# Vacancies and electrons in a wet reducible oxide: an inverse problem

## Problem

A ZnO film is equilibrated with water vapour and oxygen at partial pressures $p_\mathrm{w}$ and $p_\mathrm{O}$, both expressed in units of 1 bar. Its electron density $n$ is read at the anneal temperature. The readings are made up for the exercise, and each has an independent relative standard error $\sigma$ = 0.02. Temperatures and pressures are taken as error-free unless stated otherwise.

| Run | $T$ (K) | $p_\mathrm{w}$ | $p_\mathrm{O}$ | $n$ (cm⁻³) |
|---|---|---|---|---|
| 1 | 900 | 0.1 | 10⁻⁴ | 5.24 × 10¹⁶ |
| 2 | 900 | 10⁻⁵ | 10⁻⁴ | 6.58 × 10¹⁵ |
| 3 | 900 | 0.01 | 10⁻⁴ | 2.91 × 10¹⁶ |
| 4 | 900 | 0.1 | 0.1 | 2.26 × 10¹⁶ |
| 5 | 1100 | 0.1 | 10⁻⁴ | 2.52 × 10¹⁷ |
| 6 | 1100 | 10⁻⁵ | 10⁻⁴ | 1.01 × 10¹⁷ |

Identify the donor that balances the electrons in wet gas. Infer the equilibrium constants of reduction and hydration, their enthalpies and entropies, and the vacancy density, with errors.

## Model

Premises:

- The film is uniform, neutral and in equilibrium with an ideal gas.
- The charged species are doubly ionised oxygen vacancies V, singly charged hydroxyls OH on oxygen sites, and electrons.
- Defects are dilute and do not interact. Electrons obey Boltzmann statistics in a parabolic band.

All inferred values belong to this model and these readings.

In Kröger–Vink notation (dot positive, prime negative, cross neutral), reduction and hydration are

$$\mathrm{O_O^\times \rightleftharpoons V_O^{\bullet\bullet}+2e'+\tfrac12O_2},\qquad \mathrm{H_2O+V_O^{\bullet\bullet}+O_O^\times\rightleftharpoons 2\,OH_O^\bullet}.$$

With brackets for number densities, the law of mass action gives

$$K_R=\frac{[\mathrm V]}{N_\mathrm{O}}\left(\frac{n}{N_c}\right)^2p_\mathrm{O}^{1/2},\qquad K_W=\frac{[\mathrm{OH}]^2}{N_\mathrm{O}[\mathrm V]\,p_\mathrm{w}}.\tag{1}$$

Each constant is written $K=\exp(s/k_B-E/k_BT)$. The reaction enthalpy $E$ and entropy $s$ refer to electrons at the band edge and are assumed independent of $T$.

The oxygen site density of wurtzite and the effective density of states are

$$N_\mathrm{O}=\frac{4}{\sqrt3\,a^2c},\qquad N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The compiled values are $a$ = 3.25 Å and $c$ = 5.207 Å (room temperature, arXiv:1206.3780), and $m^*$ = 0.24 $m_e$ (low temperature, Karazhanov 2005). They are assumed to hold during the anneal. Then $N_\mathrm{O}$ = 4.20 × 10²² cm⁻³.

## Pressure laws

Solve (1) for the two donors:

$$[\mathrm{OH}]=\frac An,\qquad [\mathrm V]=\frac{B}{2n^2},$$

$$A=N_\mathrm{O}N_c(K_RK_W)^{1/2}p_\mathrm{w}^{1/2}p_\mathrm{O}^{-1/4},\qquad B=2N_\mathrm{O}N_c^2K_R\,p_\mathrm{O}^{-1/2}.$$

Neutrality, $n=[\mathrm{OH}]+2[\mathrm V]$, becomes

$$1=\frac{A}{n^2}+\frac{B}{n^3}.\tag{2}$$

The right side falls monotonically from infinity to zero, so there is one positive root.

Define the hydroxyl share of the charge, $f=[\mathrm{OH}]/n=A/n^2$. Then $n=(A/f)^{1/2}$ and $[\mathrm V]=\tfrac12 fB/A$. Since $(1-f)^2/f^3=B^2/A^3$, hydroxyls balance the electrons when $A^3\gg B^2$. In this limit $f\to1$ and

$$\boxed{n=(N_\mathrm{O}N_c)^{1/2}(K_RK_W)^{1/4}\,p_\mathrm{w}^{1/4}p_\mathrm{O}^{-1/8}},$$

$$\boxed{[\mathrm V]=N_c\,(K_R/K_W)^{1/2}\,p_\mathrm{w}^{-1/2}p_\mathrm{O}^{-1/4}}.$$

Water adds electrons and removes vacancies. In this limit $n$ fixes the product $K_RK_W$, whereas $[\mathrm V]$ requires the ratio.

For general $f$, differentiate (2):

$$(3-f)\,d\ln n=f\,d\ln A+(1-f)\,d\ln B.\tag{3}$$

At fixed $T$ this gives

$$\frac{\partial\ln n}{\partial\ln p_\mathrm{w}}=\frac{f}{2(3-f)},\qquad \frac{\partial\ln n}{\partial\ln p_\mathrm{O}}=-\frac{2-f}{4(3-f)}.$$

The slopes run from $(0,-1/6)$ for vacancy balance to $(1/4,-1/8)$ for hydroxyl balance.

## Step 1: identify the donor

A two-point slope $\Delta\ln n/\Delta\ln p$ has the standard error $\sqrt2\,\sigma/|\Delta\ln p|$.

- Runs 1 and 3 give the water slope 0.255 ± 0.012.
- Runs 1 and 4 give the oxygen slope -0.122 ± 0.004.

Both lie within one standard error of the hydroxyl values and more than ten from the vacancy values. Hydroxyls balance the electrons in the wet runs at 900 K.

## Step 2: invert for the constants

Take a humid run (h) and a dry run (d) at equal $T$ and $p_\mathrm{O}$. Let $A$ refer to the humid run and put $r=(p_\mathrm{w,d}/p_\mathrm{w,h})^{1/2}<1$. Equation (2) is linear in the unknowns:

$$n_h^3=An_h+B,\qquad n_d^3=rAn_d+B.$$

Hence

$$A=\frac{n_h^3-n_d^3}{n_h-rn_d},\qquad B=\frac{n_hn_d\,(n_d^2-rn_h^2)}{n_h-rn_d}.\tag{4}$$

Both are positive when $r^{1/2}n_h<n_d<n_h$. The constants follow from the definitions of $A$ and $B$:

$$K_R=\frac{B\,p_\mathrm{O}^{1/2}}{2N_\mathrm{O}N_c^2},\qquad K_W=\frac{2}{N_\mathrm{O}\,p_\mathrm{w,h}}\,\frac{A^2}{B}.$$

The hydroxyl shares are $f_h=A/n_h^2$ and $f_d=rA/n_d^2$.

| Quantity | Runs 1, 2 (900 K) | Runs 5, 6 (1100 K) |
|---|---|---|
| $N_c$ (cm⁻³) | 1.53 × 10¹⁹ | 2.07 × 10¹⁹ |
| $A$ (cm⁻⁶) | 2.74 × 10³³ | 5.97 × 10³⁴ |
| $B$ (cm⁻⁹) | 1.04 × 10⁴⁷ | 9.70 × 10⁵⁰ |
| $f_h$ | 0.9993 | 0.939 |
| $f_d$ | 0.634 | 0.058 |
| $K_R$ | 5.3 × 10⁻¹⁷ | 2.7 × 10⁻¹³ |
| $K_W$ | 0.034 | 0.0017 |
| $[\mathrm V]_h$ (cm⁻³) | 1.9 × 10¹³ | 7.6 × 10¹⁵ |

Runs 3 and 4 did not enter (4). For them (2) predicts 2.95 × 10¹⁶ and 2.21 × 10¹⁶ cm⁻³, both within a relative difference $\sqrt2\,\sigma$ of the readings.

Step 2 thus fixes the whole dependence of $n$ on water pressure, plotted from (2) at $p_\mathrm{O}$ = 10⁻⁴ for both temperatures; the curves pass through runs 1, 2, 5 and 6 by construction, and run 3 is an independent check. Each curve rises from the vacancy plateau $n=B^{1/3}$ to the hydroxyl law $n\propto p_\mathrm{w}^{1/4}$, and both limits are drawn for 900 K. The dry run lies almost on the plateau at 1100 K ($f_d$ = 0.058) but within the crossover at 900 K ($f_d$ = 0.634).

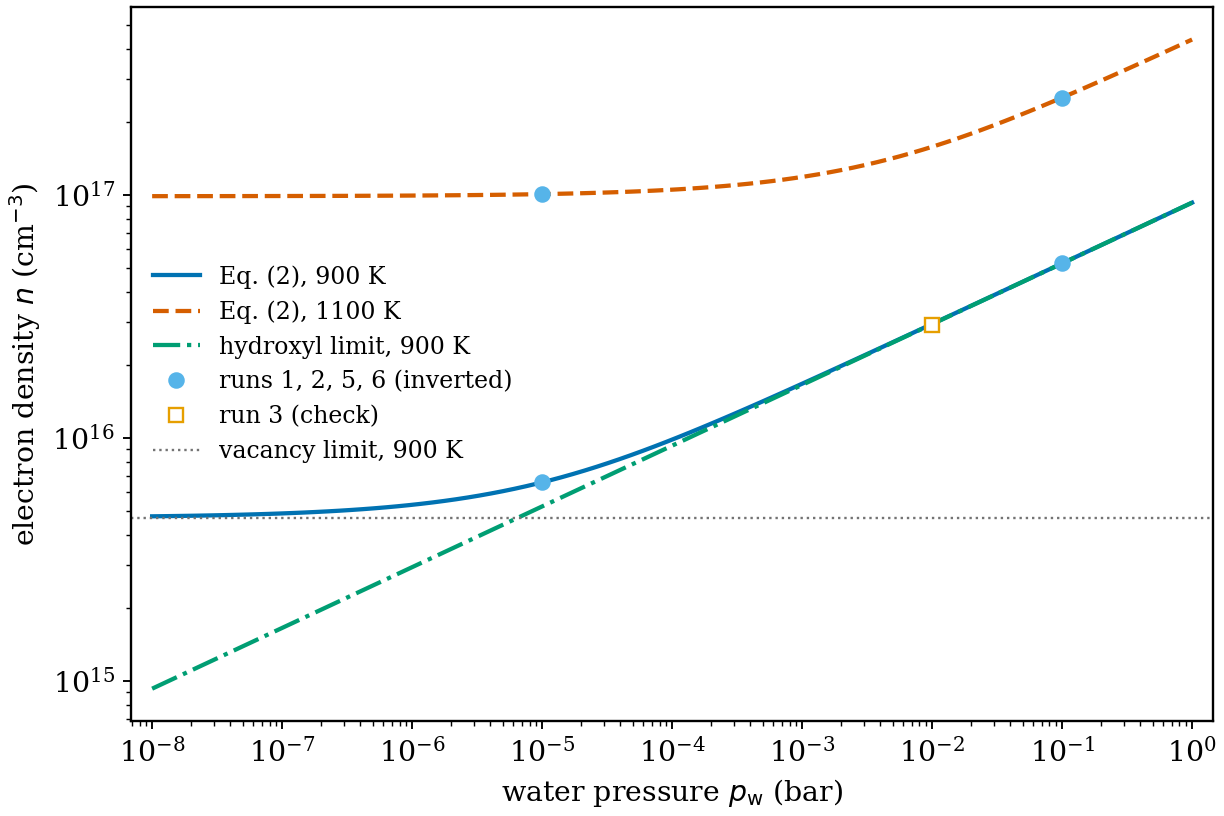

The largest $n/N_c$ is 0.012 and the largest $n/N_\mathrm{O}$ is 6.0 × 10⁻⁶, both in run 5, consistent with Boltzmann statistics and dilution.

## Step 3: propagate the errors

Work to first order in the reading errors $\epsilon_h=\delta\ln n_h$ and $\epsilon_d=\delta\ln n_d$. Equation (3) holds for each run:

$$\begin{pmatrix}f_h&1-f_h\\ f_d&1-f_d\end{pmatrix}\begin{pmatrix}\delta\ln A\\ \delta\ln B\end{pmatrix}=\begin{pmatrix}(3-f_h)\,\epsilon_h\\ (3-f_d)\,\epsilon_d\end{pmatrix}.$$

The determinant is $D=f_h-f_d$. Put $u_h=(3-f_h)/D$ and $u_d=(3-f_d)/D$. Invert the matrix and use $K_R\propto B$, $K_W\propto A^2/B$ and $[\mathrm V]_h\propto B/n_h^2$:

$$\begin{aligned}
\delta\ln K_R&=-f_du_h\,\epsilon_h+f_hu_d\,\epsilon_d,\\
\delta\ln K_W&=(2-f_d)u_h\,\epsilon_h-(2-f_h)u_d\,\epsilon_d,\\
\delta\ln(K_RK_W)&=2(1-f_d)u_h\,\epsilon_h-2(1-f_h)u_d\,\epsilon_d,\\
\delta\ln[\mathrm V]_h&=-(f_du_h+2)\,\epsilon_h+f_hu_d\,\epsilon_d.
\end{aligned}\tag{5}$$

A combination $c_h\epsilon_h+c_d\epsilon_d$ has the standard error $\sigma(c_h^2+c_d^2)^{1/2}$.

| Standard error of | 900 K | 1100 K | Limit $f_h\to1$, $f_d\to0$ |
|---|---|---|---|
| $\ln K_R$ | 0.15 | 0.063 | $3\sigma$ |
| $\ln K_W$ | 0.20 | 0.12 | $5\sigma$ |
| $\ln(K_RK_W)$ | 0.080 | 0.088 | $4\sigma$ |
| $\ln[\mathrm V]_h$ | 0.17 | 0.076 | $\sqrt{13}\,\sigma$ |

The separate constants are less precise at 900 K. There hydroxyls carry more than half the charge even in the dry run, which reduces $D$.

The covariance of $\ln K_R$ and $\ln K_W$ is negative:

$$-\sigma^2\left[f_d(2-f_d)u_h^2+f_h(2-f_h)u_d^2\right].$$

The correlation coefficient is -0.93 at 900 K and -0.65 at 1100 K.

**Two wet runs.** For runs 1 and 3 the fitted model has $D$ = 0.0033, and (5) gives a formal standard error of 17 in $\ln K_R$. Their readings, inserted in (4), give a negative $B$. This pair confirms the water exponent but does not determine the vacancy density.

## Step 4: enthalpies and entropies

Let $K_1$, $K_2$ be the values of one constant at $T_1<T_2$, and $\sigma_1$, $\sigma_2$ the independent errors of their logarithms. Then

$$E=\frac{k_B\ln(K_2/K_1)}{1/T_1-1/T_2},\qquad \sigma_E=\frac{k_B(\sigma_1^2+\sigma_2^2)^{1/2}}{1/T_1-1/T_2},$$

$$\frac{s}{k_B}=\frac{T_2\ln K_2-T_1\ln K_1}{T_2-T_1},\qquad \frac{\sigma_s}{k_B}=\frac{(T_1^2\sigma_1^2+T_2^2\sigma_2^2)^{1/2}}{T_2-T_1}.$$

| Reaction | $E$ (eV) | $s/k_B$ |
|---|---|---|
| Reduction, $K_R$ | 3.64 ± 0.07 | 9.5 ± 0.7 |
| Hydration, $K_W$ | -1.27 ± 0.10 | -19.8 ± 1.1 |
| Sum, $K_RK_W$ | 2.37 ± 0.05 | -10.3 ± 0.6 |

Reduction is endothermic and hydration exothermic. Because of the negative covariance, the sum of the enthalpies is more precise than either term.

## Step 5: systematic errors

**Common scale error in $n$.** For $\epsilon_h=\epsilon_d=\epsilon$, (5) gives $\delta\ln K_R=3\epsilon$ and $\delta\ln K_W=\epsilon$. If $\epsilon$ is the same at both temperatures, it shifts the entropies and cancels from the enthalpies.

**Error in the dry water pressure.** Let the value used for $\ln p_\mathrm{w,d}$ be too high by $\eta$. By (3), this acts like a reading error with $(3-f_d)\epsilon_d=-f_d\eta/2$, so

$$\delta\ln K_R=-\frac{f_hf_d}{2D}\,\eta.$$

For $\eta$ = 0.1 the shift is −0.087 at 900 K and −0.0031 at 1100 K. The shifts are unequal, so they do not cancel: the inferred reduction enthalpy is too high by 0.036 eV.